Appendix A. Charge response kernel and superlinear polarisability of the charge equilibration model

A.1 Premises and conventions

Gaussian units are used. Two point charges a distance r apart have the energy qq′/r, a hardness is an inverse length, and a polarisability is a volume; the SI polarisability is 4πε₀ times this volume. A superscript T marks a transpose, I is the unit matrix, and 𝟏 is the column of N ones. A column p is called neutral if 𝟏ᵀp = 0. The sign ≃ means that the ratio of the two sides tends to one in the stated limit.

The charge equilibration (QEq) model is defined by three premises.

P1. N ≥ 2 sites at fixed positions rᵢ carry charges qᵢ, which are the sole variables. The dipole moment is μ = Σ qᵢrᵢ.

P2. In an external potential with the values vᵢ at the sites, the energy is

E(q) = χᵀq + ½ qᵀHq + vᵀq.   (A1)

The electronegativities χᵢ and the hardness matrix H are independent of q and v, and H is real, symmetric and positive definite. The diagonal element η = Hᵢᵢ is the site hardness, so that the on-site term reads ½ηqᵢ².

P3. The charges minimise E under one global constraint, 𝟏ᵀq = Q.

Sections A.2 and A.3 hold for any such H. Two choices are then worked out. Model I has on-site hardness alone, H = ηI with η > 0. Model II includes Coulomb coupling. Each charge is spread over a rigid, spherically symmetric, non-negative cloud that lies within a radius a of its site and has the same shape on all sites, and

H = gI + J,   g > 0.   (A2)

Here Jᵢⱼ is the Coulomb integral of two clouds of unit charge. Its diagonal value J₀ is taken to be finite, and η = g + J₀. By Newton's shell theorem, Jᵢⱼ = 1/rᵢⱼ when the distance rᵢⱼ is at least 2a. If ρ is the total density of the clouds and φ its potential, then

qᵀJq = W[ρ] = ∬ ρ(r)ρ(r′)/|r − r′| d³r d³r′ = (1/4π) ∫ |∇φ|² d³r ≥ 0.   (A3)

Model II therefore satisfies P2. A spherical cloud has the same dipole moment, and the same energy in a uniform field, as a point charge at its centre, in agreement with P1.

A.2 The constrained minimum and the response kernel

At the minimum the gradient of E is a multiple λ of the gradient of the constraint:

χ + v + Hq = λ𝟏.   (A4)

The left side is the column of the derivatives ∂E/∂qᵢ, so (A4) makes them equal on all sites. The inverse G = H⁻¹ exists and is symmetric and positive definite, whence s = 𝟏ᵀG𝟏 > 0. Solving (A4) gives q = λG𝟏 − G(χ + v). Multiplication by 𝟏ᵀ and use of the constraint fix the multiplier:

λ = [Q + 𝟏ᵀG(χ + v)]/s.

Inserting this value yields

q = (Q/s) G𝟏 − C(χ + v),   (A5)

C = H⁻¹ − H⁻¹𝟏𝟏ᵀH⁻¹/(𝟏ᵀH⁻¹𝟏).   (A6)

Any other admissible set of charges is q + p with p neutral and non-zero. By (A1) and (A4), its energy is higher by λ𝟏ᵀp + ½pᵀHp = ½pᵀHp > 0, so (A5) is the unique minimum.

The matrix C is the charge response kernel, with the sign convention ∂qᵢ/∂vⱼ = −Cᵢⱼ. It is symmetric and contains neither χ nor Q. Since (A5) is linear in v, the kernel describes the response to a potential of any strength. It obeys the sum rule

C𝟏 = G𝟏 − G𝟏(𝟏ᵀG𝟏)/s = 0.   (A7)

Thus a uniform potential moves no charge and, by the transpose of (A7), every induced charge distribution is neutral. For an arbitrary column y,

yᵀCy = [(yᵀGy)(𝟏ᵀG𝟏) − (𝟏ᵀGy)²]/s ≥ 0.   (A8)

This is the Cauchy–Schwarz inequality for the scalar product defined by G. Equality holds precisely when y is a multiple of 𝟏, so C is positive semidefinite and has rank N − 1.

A.3 The polarisability tensor

Let X be the N × 3 matrix whose rows are the site positions. A uniform field F produces the potentials v = −XF. By (A5) it induces the charges Δq = CXF, and by P1 the dipole moment Δμ = XᵀΔq. The polarisability tensor, defined by Δμ = α̂F, is therefore α̂ = XᵀCX. Take the z axis along any chosen direction. Let z denote the column of the coordinates zᵢ in matrix products, and the coordinate itself under an integral. The diagonal component along this direction is

α = zᵀCz = zᵀ[H⁻¹ − H⁻¹𝟏𝟏ᵀH⁻¹/(𝟏ᵀH⁻¹𝟏)]z.   (A9)

Moving the origin to r₀ replaces X by X − 𝟏r₀ᵀ. Each additional term in XᵀCX contains C𝟏 or 𝟏ᵀC and vanishes by (A7). The polarisability is thus independent of the origin, for a charged system as well as for a neutral one.

By (A8), α ≥ 0, and α = 0 precisely when all zᵢ are equal, that is, when the sites lie in one plane normal to the chosen direction. A planar molecule therefore has zero polarisability normal to its plane, and a linear molecule has zero polarisability in every direction normal to its axis. No choice of χ or H within P2 changes this, because a field normal to the plane puts all sites at the same potential.

The size dependence will be obtained from a variational form of (A9). The charges induced by a unit field are p₀ = Cz. From (A6), Hp₀ = z − 𝟏(𝟏ᵀGz)/s, so that pᵀHp₀ = pᵀz for every neutral p. The choice p = p₀ gives p₀ᵀHp₀ = α. Expanding the quadratic form of p − p₀ then shows that, for neutral p,

2pᵀz − pᵀHp = α − (p − p₀)ᵀH(p − p₀).

Since H is positive definite,

α = max (2pᵀz − pᵀHp) over neutral p.   (A10)

Multiplying a given non-zero p by the best scale factor, pᵀz/(pᵀHp), turns this into

α ≥ (pᵀz)²/(pᵀHp).   (A11)

Every neutral trial column thus supplies a lower bound. It also follows from (A10) that adding a positive semidefinite matrix to H cannot raise α.

A.4 On-site hardness alone

In Model I, G = I/η and s = N/η, so that

C = (I − 𝟏𝟏ᵀ/N)/η,   α = (1/η) Σ (zᵢ − ⟨z⟩)²,   (A12)

where ⟨z⟩ is the mean of the zᵢ. Every off-diagonal element of the kernel equals −1/(Nη). A potential applied at one site therefore sends the same charge to each other site, whatever its distance.

Consider a straight chain of spacing d along the field, with zᵢ = duᵢ and uᵢ = i − (N + 1)/2 for i = 1, …, N. The mean is zero, and

S = Σ uᵢ² = N(N + 1)(2N + 1)/6 − N(N + 1)²/4 = N(N² − 1)/12.   (A13)

Hence

α = d²N(N² − 1)/(12η).   (A14)

The polarisability is superlinear: its value per site grows as N². The induced charges are Δqᵢ = Fduᵢ/η, so the charge on an end site and its distance from the centre both grow in proportion to N − 1.

The global constraint is responsible for this growth. Replace P3 by a separate constraint on each of N/M groups of M consecutive sites, with M a divisor of N. Because H is diagonal, the groups respond independently. Each contributes (A14) with M in place of N, wherever it lies, since α is independent of the origin. The total, Nd²(M² − 1)/(12η), is linear in N at fixed M.

A.5 Coulomb coupling: the conductor as an upper bound

In Model II, let B be a body that contains all the clouds. Regard B for the moment as a neutral conductor in a unit field along z. It acquires a surface charge σ whose potential φ_σ makes φ_σ − z constant throughout B, and its polarisability is α_B = ∫σz. For any distribution ρ in B with zero total charge the constant drops out of the integral, leaving ∫ρφ_σ = ∫ρz. In particular W[σ] = α_B. The positivity of W now gives

0 ≤ W[ρ − σ] = W[ρ] − 2∫ρz + α_B.

Let ρ be the cloud density of a neutral column p. Then (A2) and (A3) imply

2pᵀz − pᵀHp = 2∫ρz − W[ρ] − g pᵀp ≤ α_B.

Taking the maximum according to (A10), we obtain

α ≤ α_B.   (A15)

Two results of the electrostatics of conductors will be inserted here. A conducting sphere of radius R has α_B = R³. A conducting prolate spheroid with long semi-axis c, short semi-axis w and eccentricity ξ = √(1 − w²/c²) has, along its long axis,

α_B = c³ξ³/[3(artanh ξ − ξ)].   (A16)

A.6 The large sphere

Take a simple cubic lattice of spacing d and site density n = 1/d³, with the origin at the centre of a cubic cell, and keep the sites within a distance R of the origin. The clouds lie inside a sphere of radius R + a, so (A15) gives

α ≤ (R + a)³.   (A17)

For a lower bound, use spherical coordinates about the z axis and the trial charges pᵢ = d³f(rᵢ), where

f = (r/R)ᵐ cos θ

and m is a fixed positive integer. This column is neutral, because the lattice is symmetric under z → −z and f is odd. Let R grow at fixed d, a and g. With lengths measured in units of R, sums over sites become Riemann sums over the unit ball with the mesh d/R. The angular integral of cos²θ is 4π/3, and so

pᵀz ≃ ∫ fz d³r = (4π/3) R⁴/(m + 4).

In pᵀHp, the diagonal terms and the pairs closer than 2a make up a bounded number of bounded terms per site, and together they are of order R³. The remaining pairs interact by 1/rᵢⱼ. Since f is bounded and the singularity of 1/|r − r′| is integrable in three dimensions, their sum is asymptotic to W[f]. The dipole term of the multipole expansion gives the potential of f inside the sphere:

φ = (4π/3) cos θ [r⁻² ∫ (t/R)ᵐ t³ dt + r ∫ (t/R)ᵐ dt].

The first integral runs from 0 to r and the second from r to R. In W[f] = ∫ fφ d³r the two terms contribute equally, as an exchange of the order of integration shows. The first integral equals r⁴(r/R)ᵐ/(m + 4), whence

W[f] = 2(4π/3)² R⁵/[(m + 4)(2m + 5)].   (A18)

The terms of order R³ vanish relative to (A18), and the right side of (A11) becomes

(pᵀz)²/(pᵀHp) ≃ R³ (2m + 5)/(2m + 8).   (A19)

The lower limit of α/R³ is thus at least (2m + 5)/(2m + 8) for every m, and this fraction tends to one as m grows and the trial charge moves to the surface. By (A17) the upper limit is at most one. Therefore

α ≃ R³   for R → ∞.   (A20)

This is the polarisability of a conducting sphere, whatever the electronegativities, the hardness and the cloud shape. As N ≃ 4πnR³/3, the polarisability per site tends to 3/(4πn).

A.7 The long chain with Coulomb coupling

Return to the chain of Section A.4, now in Model II with d ≥ 2a, and define its length as L = Nd. The off-diagonal elements are Hᵢⱼ = 1/(d|i − j|). The trial column pᵢ = uᵢ is neutral and has pᵀz = dS. Grouping the pairs of sites by their separation k gives

pᵀHp = ηS + (2/d) Σₖ Tₖ/k,   Tₖ = Σᵢ uᵢuᵢ₊ₖ,

where i runs from 1 to N − k. Each product equals (uᵢ + k/2)² − k²/4, and the numbers uᵢ + k/2 are the centred coordinates of a chain of N − k sites. By (A13),

Tₖ = (N − k)[(N − k)² − 1]/12 − (N − k)k²/4 = S − (3N² − 1)k/12 + k³/6.

This expression vanishes at k = N, so the sum over k may be taken from 1 to N. With the harmonic number h_N = 1 + 1/2 + … + 1/N,

Σₖ Tₖ/k = Sh_N − N(3N² − 1)/12 + N(N + 1)(2N + 1)/36
= Sh_N − N(N − 1)(7N + 4)/36
= S[h_N − (7N + 4)/(3N + 3)].

The bound (A11) becomes

α ≥ d³S/[ηd + 2h_N − 2(7N + 4)/(3N + 3)].   (A21)

As N grows, h_N − ln N tends to Euler's constant γ, and (7N + 4)/(3N + 3) tends to 7/3. The denominator then differs from 2 ln(L/b) by a vanishing amount, where

b = d exp(7/3 − γ − ηd/2).   (A22)

Since d³S ≃ L³/12, the lower bound is asymptotic to L³/[24 ln(L/b)].

For the upper bound, note that the clouds lie in a cylinder of length L and radius a. Fix a number t between 0 and 1, and choose the spheroid with c = L/(2t) and w = a/√(1 − t²). It contains the cylinder, because on the rims of the cylinder (L/2)²/c² + a²/w² = t² + (1 − t²) = 1. The relation 1 − ξ² = w²/c² gives artanh ξ = ln[(1 + ξ)c/w], and ξ → 1 as L → ∞. Equation (A16) then reduces to

α_B ≃ c³/{3[ln(2c/w) − 1]} = L³/{24t³[ln(L/(tw)) − 1]}.

The square bracket on the right differs from ln(L/b) by a constant. By (A15), the upper limit of 24α ln(L/b)/L³ is therefore at most 1/t³. As t may be chosen arbitrarily close to one, the two bounds meet:

α ≃ L³/[24 ln(L/b)]   for L → ∞.   (A23)

Replacing b by another fixed length adds a constant to the logarithm and leaves (A23) valid; the choice (A22) reproduces the constant term in the denominator of (A21). The same leading form follows from (A16) for a conducting spheroid of length L and fixed width. Coulomb coupling thus weakens the N³ law of (A14) by a logarithm, and the polarisability per site still diverges, as N²/ln N.

A.8 A continuum sphere of finite radius

The passage from the regime of (A12) to that of (A20) can be followed in closed form in a continuum model, defined by a further premise.

P4. The charges are replaced by a density ρ confined to a sphere of radius R. Each site stands for a volume 1/n, so that gΣqᵢ² becomes (g/n)∫ρ², and qᵀJq becomes W[ρ]. In a field F along z, the induced density minimises

E[ρ] = (g/2n) ∫ρ² + ½W[ρ] − F∫ρz   (A24)

under the global constraint ∫ρ = 0.

The quadratic part of (A24) is positive definite, so a stationary point is the unique minimum, as in Section A.2. With the total potential ψ = φ − Fz, the stationarity condition inside the sphere is (g/n)ρ + ψ = λ. We seek a solution proportional to cos θ, which is neutral and has λ = 0. Then ρ = −(n/g)ψ, and Poisson's equation ∇²ψ = −4πρ becomes

∇²ψ = κ²ψ,   κ² = 4πn/g.   (A25)

The solution that is regular at the centre, and the outer solution of Laplace's equation with the dipole moment αF, are

ψ = A i₁(κr) cos θ   for r < R,
ψ = (−Fr + αF/r²) cos θ   for r > R.

Here i₁(x) = (x cosh x − sinh x)/x² is a modified spherical Bessel function; differentiation shows that x i₁′(x) + 2i₁(x) = sinh x. A surface charge would make ∫ρ² infinite, so both ψ and its radial derivative are continuous at r = R. With x = κR these conditions read

A i₁(x) = −FR + αF/R²,
A x i₁′(x) = −FR − 2αF/R².

Adding twice the first to the second eliminates α and gives A = −3FR/sinh x. The first condition then yields

α = R³Φ(x),   Φ(x) = 1 − (3/x) coth x + 3/x².   (A26)

For x → 0, the series coth x = 1/x + x/3 − x³/45 + … gives Φ ≃ x²/15. With N = 4πnR³/3, the polarisability then tends to

α₀ = R³x²/15 = NR²/(5g).   (A27)

This is (A12) with η = g, because the mean of z² over a ball is R²/5. In this regime α is superlinear and grows as N^(5/3). For x → ∞, 1 − Φ ≃ 3/x, and the conductor limit (A20) is recovered.

A dielectric sphere of relative permittivity ε has the polarisability R³(ε − 1)/(ε + 2). Equating this to (A26) defines the apparent permittivity

ε_app = (1 + 2Φ)/(1 − Φ) ≃ κR   for κR → ∞.   (A28)

It grows without bound with the radius. Under P4 no finite, size-independent permittivity describes the response of large spheres.

A.9 Numerical illustration: a spherical oxide grain

Consider a spherical grain of a model gate oxide under one global charge constraint. Its parameters are assumed, and the results are those of the model. Cations and anions alternate on the lattice of Section A.6, with an assumed spacing d = 0.25 nm. They differ in χ, which drops out of α, and share the assumed value ge² = 10 eV, where e is the elementary charge. The clouds are assumed to be uniformly charged balls of radius a = d/2. Then Jᵢⱼ = 1/rᵢⱼ for all pairs of distinct sites, and J₀, which is twice the self-energy of a ball of unit charge, equals 6/(5a). The site hardness is given by ηe² = 23.8 eV.

Table A1 lists α from (A9) for the grains cut out by the radii d, 2d and 3d. Mirror symmetry makes 𝟏ᵀGz vanish for the origin at the centre, so that α = zᵀGz. The radius R_N is that of a sphere of volume Nd³. The last column is the polarisability with J removed, α₀ = Σzᵢ²/g, which is an upper bound by (A10).

Table A1. Lattice grains.

N      R_N (nm)    α (Å³)    α/R_N³    α₀ (Å³)
8      0.310       8.11      0.272     18.0
32     0.492       58.9      0.494     216
136    0.798       335       0.660     2470

The growth is superlinear over this range: the polarisability per site rises from 1.01 Å³ in the smallest grain to 2.46 Å³ in the largest. Its limit according to (A20) is 3/(4πn) = 3.73 Å³.

Table A2 describes larger grains by the continuum model P4, with the same g and the same density n = 64 nm⁻³. Equation (A25) gives 1/κ = 0.0929 nm, and the entries follow from (A26) to (A28).

Table A2. Continuum grains.

R (nm)    α (nm³)    α/R³    α₀/R³    ε_app
1         0.747      0.747    7.72     9.86
2         6.94       0.867    30.9     20.6
5         118        0.945    193      52.8
20        7890       0.986    3090     214

At R = 20 nm, the hardness g alone, with all of J removed, would give 3090 times the polarisability of a conducting sphere of that radius. Coulomb coupling lowers this ratio to 0.986, which corresponds to an apparent permittivity of 214. In the continuum model P4, the polarisability of a grain of this radius thus comes within 1.4 per cent of the conductor value R³.

The plot below shows α/R³ from (A26) against the radius, at fixed ge² = 10 eV and n = 64 nm⁻³, together with the hardness limit (A27) and the conductor limit (A20), each drawn where it is the smaller. The two limits cross at R = √15/κ = 0.360 nm, and the full result passes smoothly from one to the other while staying below both. The lattice grains of Table A1, placed at R = R_N, follow the same rise and lie somewhat below the continuum curve.

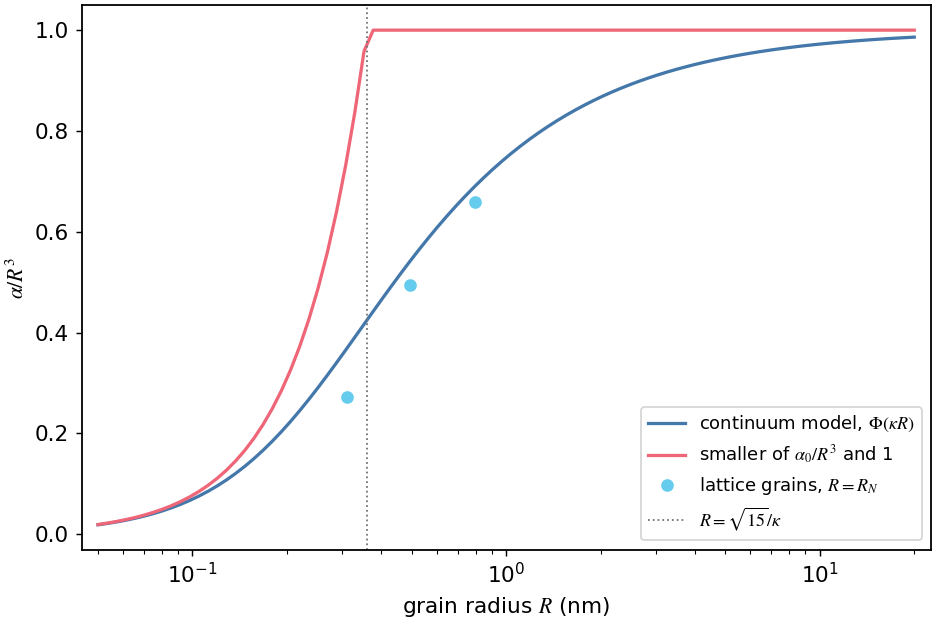

